# Energy loss and straggling of sputtered atoms in a cold gas

**Premises and notation.** A sputtered atom of mass $m$ enters a gas of atoms of mass $M$ with kinetic energy $E_0$. The following premises hold in every problem.

- The gas is cold: each gas atom is at rest before it is struck.
- The collisions are elastic and classical, between two smooth hard spheres whose centres are a distance $d$ apart at contact.
- The gas atoms are placed independently with uniform number density $n_g$, and each collision is with an atom not met before.
- No force acts on the sputtered atom between collisions.

The path $s$ is the length measured along the trajectory, including its bends. It is not the distance from the target. Angle brackets denote averages over many sputtered atoms that have each covered the same path $s$ within the gas. The relative variance of the energy is $(\langle E^2\rangle-\langle E\rangle^2)/\langle E\rangle^2$, and its square root is the relative standard deviation.

## Problem 1: Energy kept in one collision

An atom of energy $E$ strikes a gas atom at rest. The relative velocity turns through the angle $\theta$. Find the energy $E'$ of the sputtered atom after the collision.

**Solution.** Let the initial velocity be $\mathbf v$, of magnitude $v$. The centre of mass moves with the velocity

$$\mathbf V=\frac{m}{m+M}\,\mathbf v .$$

The relative velocity before the collision is $\mathbf v$, because the gas atom is at rest. Energy conservation keeps its magnitude, so afterwards it is a vector $\mathbf g'$ with $|\mathbf g'|=v$, at the angle $\theta$ to $\mathbf v$. The final velocity of the sputtered atom is

$$\mathbf v'=\mathbf V+\frac{M}{m+M}\,\mathbf g' .$$

Squaring gives

$$\frac{E'}{E}=\frac{|\mathbf v'|^2}{v^2}=\frac{m^2+M^2+2mM\cos\theta}{(m+M)^2}
=1-\frac{2mM(1-\cos\theta)}{(m+M)^2}.$$

With $1-\cos\theta=2\sin^2(\theta/2)$ this becomes

$$\boxed{\;\frac{E'}{E}=1-L\,u,\qquad L=\frac{4mM}{(m+M)^2},\qquad u=\sin^2\frac{\theta}{2}\;}$$

The largest fraction of the energy that can be lost is $L$, reached in a head-on collision with $\theta=\pi$. Since

$$1-L=\left(\frac{m-M}{m+M}\right)^2\ge 0,$$

$L$ lies between 0 and 1. It equals 1 for equal masses.

## Problem 2: Distribution of the energy transfer

Show that for hard spheres $u$ is uniformly distributed between 0 and 1.

**Solution.** Let $b$ be the impact parameter and $\varphi$ the angle between the initial relative velocity and the line of centres at contact. The geometry of contact gives

$$\sin\varphi=\frac{b}{d}.$$

Smooth spheres exchange momentum along the line of centres. The component of the relative velocity along this line is reversed, and the component across it is unchanged. The relative velocity therefore turns through $\theta=\pi-2\varphi$, and

$$u=\sin^2\frac{\theta}{2}=\cos^2\varphi=1-\frac{b^2}{d^2}.$$

The gas atoms are uniformly distributed, so the impact points are uniform over the disc of area $\pi d^2$. The probability that a collision has an impact parameter below $b$ is the ratio of areas $b^2/d^2$. Hence $b^2/d^2$ is uniform on $[0,1]$, and so is $u=1-b^2/d^2$.

Because $\cos\theta=1-2u$, the cosine of the scattering angle is uniform on $[-1,1]$. The scattering is thus isotropic in the centre-of-mass frame. Neither $d$ nor $E$ enters the distribution of $u$.

## Problem 3: One-collision averages

Let $f=E'/E=1-Lu$ be the fraction of the energy kept in one collision. Find $\langle f\rangle$, $\langle f^2\rangle$ and the variance of $f$.

**Solution.** The average over the uniform variable $u$ is an integral from 0 to 1:

$$\langle f\rangle=\int_0^1(1-Lu)\,du=1-\frac L2,$$

$$\langle f^2\rangle=\int_0^1(1-2Lu+L^2u^2)\,du=1-L+\frac{L^2}{3}.$$

The variance follows as

$$\langle f^2\rangle-\langle f\rangle^2=1-L+\frac{L^2}{3}-1+L-\frac{L^2}{4}=\frac{L^2}{12}.$$

For unequal masses $f\ge 1-L>0$, so no collision stops the atom. For equal masses a stop requires $u=1$, which has probability zero. With probability one, a sputtered atom thus keeps moving after any finite number of collisions, and the average at a fixed path $s$ includes all atoms.

## Problem 4: Number of collisions along the path

Find the probability $p_n(s)$ of exactly $n$ collisions on the path $s$. Show that the count is independent of the energies transferred.

**Solution.** On a short path $ds$ the atom sweeps the volume $\pi d^2\,ds$. The probability of a collision there is

$$n_g\pi d^2\,ds=\frac{ds}{\lambda},\qquad \lambda=\frac{1}{n_g\pi d^2}.$$

The gas atoms are at rest and the cross-section $\pi d^2$ is fixed, so the mean free path $\lambda$ is the same at every energy of the sputtered atom. It is also the same for every direction of flight, since the gas is uniform.

There are two ways to have $n$ collisions at $s+ds$: $n$ collisions at $s$ and none in $ds$, or $n-1$ at $s$ and one in $ds$. To first order in $ds$ this gives

$$\frac{dp_n}{ds}=\frac{p_{n-1}-p_n}{\lambda},\qquad p_{-1}=0,\qquad p_0(0)=1 .$$

Set $\mu=s/\lambda$ and $p_n=e^{-\mu}q_n$. The equations reduce to

$$\frac{dq_n}{d\mu}=q_{n-1},\qquad q_0=1,\qquad q_n(0)=0\ \text{ for } n\ge1 .$$

Successive integration gives $q_n=\mu^n/n!$, and therefore

$$\boxed{\;p_n=\frac{\mu^n}{n!}\,e^{-\mu},\qquad \mu=\frac{s}{\lambda}\;}$$

This is the Poisson distribution with mean $\mu$. The collision rate per unit path contains neither the energy nor the earlier values of $u$. The count $n$ is consequently independent of the fractions $f_1,f_2,\dots$, which are also independent of one another.

## Problem 5: Mean energy and relative variance

Derive $\langle E\rangle$ and the relative variance of $E$ after the path $s$.

**Solution.** After $n$ collisions the energy is a product,

$$E=E_0\,f_1f_2\cdots f_n .$$

By independence, the $k$-th moment for a given $n$ is $E_0^k\langle f^k\rangle^n$. Averaging over the Poisson distribution gives

$$\langle E^k\rangle=E_0^k\,e^{-\mu}\sum_{n=0}^{\infty}\frac{\left(\mu\langle f^k\rangle\right)^n}{n!}
=E_0^k\exp\!\left[-\mu\left(1-\langle f^k\rangle\right)\right].$$

For $k=1$, Problem 3 supplies $1-\langle f\rangle=L/2$. For $k=2$ it supplies $1-\langle f^2\rangle=L-L^2/3$. Hence

$$\langle E\rangle=E_0e^{-\mu L/2},\qquad
\langle E^2\rangle=E_0^2\,e^{-\mu(L-L^2/3)} .$$

Dividing the second moment by $\langle E\rangle^2=E_0^2e^{-\mu L}$ cancels the term linear in $L$ in the exponent. The result is

$$\boxed{\;\langle E\rangle=E_0\exp\!\left(-\frac{L\,s}{2\lambda}\right),\qquad
\frac{\langle E^2\rangle-\langle E\rangle^2}{\langle E\rangle^2}=\exp\!\left(\frac{L^2s}{3\lambda}\right)-1\;}$$

The relative variance does not depend on $E_0$. It grows with the path, while the mean energy falls.

## Problem 6: Two sources of straggling

Atoms differ in energy because they collide different numbers of times, and because equal numbers of collisions transfer different energies. Separate the relative variance into these two parts.

**Solution.** The law of total variance splits the variance into the variance of the conditional mean and the mean of the conditional variance. The conditional mean for $n$ collisions is $E_0(1-L/2)^n$. Its mean square follows from the same Poisson sum:

$$E_0^2\sum_{n=0}^{\infty}p_n\left(1-\frac L2\right)^{2n}
=E_0^2\exp\!\left[-\mu\left(L-\frac{L^2}{4}\right)\right].$$

Subtracting $\langle E\rangle^2$ and dividing by it yields the part due to the number of collisions,

$$R_{\text{number}}=e^{\mu L^2/4}-1 .$$

The remainder of the relative variance is due to the energy transfer at a given number of collisions,

$$R_{\text{transfer}}=e^{\mu L^2/3}-e^{\mu L^2/4}.$$

As $\mu\to0$, the total tends to $\mu L^2/3$ and the number part to $\mu L^2/4$. Three quarters of the relative variance then come from the number of collisions and one quarter from the transfer, for any mass ratio.

## Problem 7: Path of the widest energy distribution

The relative variance grows without limit, but the absolute standard deviation $\sigma$ does not. Find the path at which $\sigma$ is largest, and the path at which $\sigma=\langle E\rangle$.

**Solution.** From Problem 5,

$$\frac{\sigma^2}{E_0^2}=e^{-\mu(L-L^2/3)}-e^{-\mu L}.$$

Its derivative with respect to $\mu$ is

$$L\,e^{-\mu L}\left[1-\left(1-\frac L3\right)e^{\mu L^2/3}\right].$$

The bracket equals $L/3>0$ at $\mu=0$ and decreases steadily with $\mu$, so it changes sign once. The absolute spread therefore has a single maximum, at

$$\mu_{\max}=-\frac{3}{L^2}\ln\!\left(1-\frac L3\right).$$

The standard deviation equals the mean when the relative variance is 1, that is, when $e^{\mu L^2/3}=2$:

$$\mu_1=\frac{3\ln2}{L^2}.$$

## Problem 8: Copper in argon process gas

Copper atoms enter cold argon with $E_0=$ 8 eV. Apply the hard-sphere model after a path of $s/\lambda=$ 1. The atomic masses are 63.546 amu for Cu and 39.948 amu for Ar. Find the mean energy and its standard deviation, and explain the mean through the numbers of collisions.

**Solution.**

**Mass factor.** The masses give $L=$ 0.948. A head-on first collision would leave the copper atom with $E_0(1-L)=$ 0.416 eV.

**Mean and spread.** With $\mu=s/\lambda$, Problem 5 gives

- mean energy $\langle E\rangle=$ 4.98 eV;
- relative variance 0.349;
- relative standard deviation 0.591;
- standard deviation $\sigma=$ 2.94 eV.

**Sources of the spread.** By Problem 6 the number of collisions contributes 0.252 to the relative variance, and the transfer at a given number contributes 0.0974. The variation in the number of collisions is the larger source.

**Composition of the mean.** The table lists the probability $p_n$, the mean energy $E_0(1-L/2)^n$ of the atoms with $n$ collisions, and the product of the two. The products add up to $\langle E\rangle$.

| Collisions $n$ | Probability | Mean energy of the group (eV) | Contribution to the mean (eV) |
|---|---|---|---|
| 0 | 0.368 | 8 | 2.94 |
| 1 | 0.368 | 4.21 | 1.55 |
| 2 | 0.184 | 2.21 | 0.407 |
| 3 | 0.0613 | 1.16 | 0.0714 |
| 4 or more | 0.0190 | 0.551 | 0.0105 |

The atoms without a collision supply more than half of the mean energy. The atoms with at least one collision have the mean energy

$$\langle E\rangle_{n\ge1}=E_0\,\frac{e^{-\mu L/2}-e^{-\mu}}{1-e^{-\mu}},$$

which is 3.22 eV.

**Mean count and mean energy.** The mean number of collisions is 1, yet the overall mean energy exceeds the 4.21 eV of the atoms with exactly one collision. This follows from $e^{-L/2}>1-L/2$ for $L>0$. Replacing the random number of collisions by its mean would therefore underestimate the mean energy.

**Place on the path.** Problem 7 puts the largest absolute spread at $s/\lambda=$ 1.27, where $\sigma=$ 2.98 eV. The given path is shorter, so $\sigma$ is still growing there. The standard deviation reaches the mean energy at $s/\lambda=$ 2.31.

The mean energy falls steadily along the path, while the standard deviation climbs from zero to a broad maximum and then declines so slowly that it stays above the mean once the curves have crossed. Both are plotted against $s/\lambda$ for copper in argon, with $E_0=$ 8 eV held fixed.

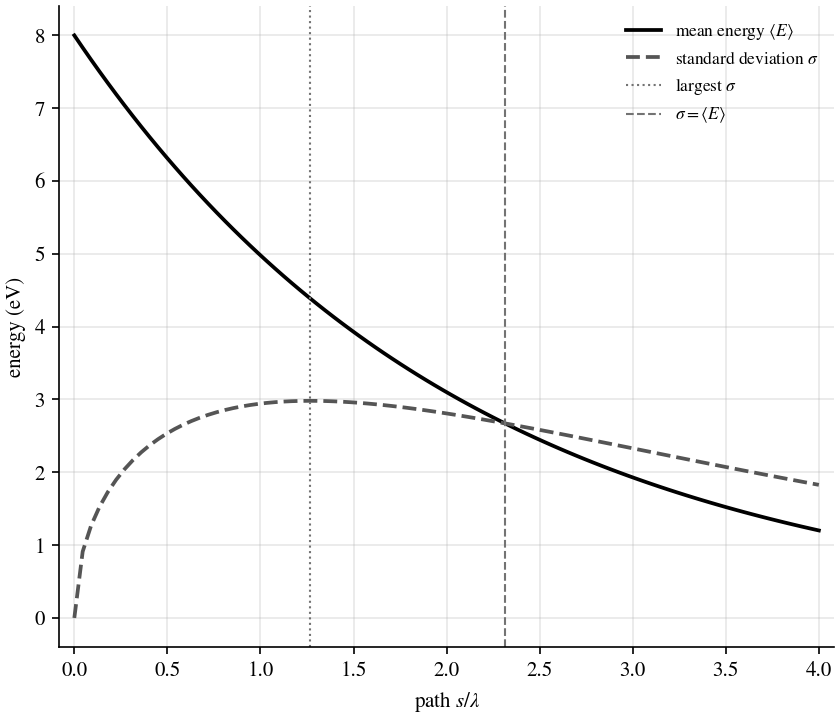

**Final answer.** In the hard-sphere model with argon at rest, the copper atoms have a mean energy of 4.98 eV and a standard deviation of 2.94 eV after one mean free path.